Lecturer: These readings for electrons in a model silicon nanosheet at 300 K are made up for this exercise and rounded as data are:

sheet density n = 9.8 × 10¹² cm⁻² (standard error 2 %)
mobility μ = 210 cm²/(V s) (2 %)
diffusivity D = 14.3 cm²/s (3 %)

Take the errors as independent and T as exact. Find the Fermi level and the density of states.

Student: The readings contradict Einstein. D/μ is 68.1 mV, but kT/q is 25.9 mV.

Lecturer: Derive the ratio first. Let q > 0 and let a field F act along x in equilibrium at uniform T. The subband edge E₁ follows the potential energy, so dE₁/dx = qF, while EF is flat. If n depends locally on EF − E₁, then dn/dx = −qF dn/dEF. Zero current, qnμF + qD dn/dx = 0, gives

D/μ = n/(q dn/dEF) = qn/Cq, with Cq = q² dn/dEF per area at fixed E₁.

Student: Where would kT/q come from?

Lecturer: From the statistics. One parabolic subband has the constant density of states g = M m₀/(πħ²), spin included. Here M is the number of equivalent valleys times the density-of-states mass in units of the free-electron mass m₀. With η = (EF − E₁)/kT and L = ln(1 + e^η), integrating the Fermi function gives

n = g kT L, Cq = q²g/(1 + e^(−η)),
r ≡ qD/(μkT) = (1 + e^(−η)) L.

For η → −∞, r → 1, which is your kT/q. For η → +∞, r/η → 1, so D/μ grows as (EF − E₁)/q.

Student: Then I read EF − E₁ = qD/μ = 68.1 meV and stop.

Lecturer: That overshoots, since L > η and 1 + e^(−η) > 1. Solve the full equation.

Student: Could it have two roots?

Lecturer: No. The slope is dr/dη = s, with s = 1 − e^(−η) L. Since ln(1 + z) < z for z > 0, s is positive. Your r = 2.63 therefore has one root:

η = 2.30, EF − E₁ = 59.4 meV.

Then g = n/(kT L) gives M = 0.38, and Cq = qnμ/D = 0.231 F/m².

Student: So I know the mass?

Lecturer: You know the product M. Valley number and mass enter n and r through M alone, so these data can't separate them.

Student: And the errors?

Lecturer: To first order, δη = r (δr/r)/s. Since d ln L/dη = 1/r,

δM/M = δn/n − (δr/r)/s.

Write u for a relative standard error. Then u_r² = u_D² + u_μ², and

σ_η = r u_r/s, u_M² = u_n² + (u_r/s)².

With s = 0.759, this gives η = 2.30 ± 0.13, EF − E₁ = 59.4 ± 3.2 meV and M = 0.38 ± 0.02. For Cq, u² = u_n² + u_r², or 4.1 %.

Student: I'd rather measure at low density, where the statistics are simple.

Lecturer: There the inversion fails. As η → −∞, s → e^η/2, so the factor 1/s multiplying u_r grows as 2e^(−η). The ratio settles at kT/q and no longer tells you η. Degeneracy is what makes M measurable here.

The ratio r = qD/(μkT) is plotted against η for one parabolic subband, together with the larger of its two limits, 1 and η. On the left the curve is nearly flat, so a reading of r hardly fixes η. Your r = 2.63 at 300 K meets the rising part at η = 2.30, to the left of where it meets the limit r = η.

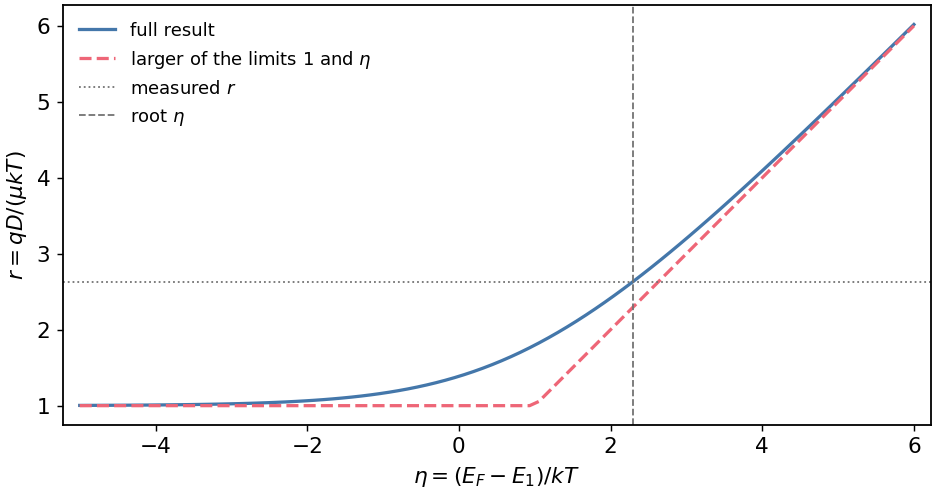

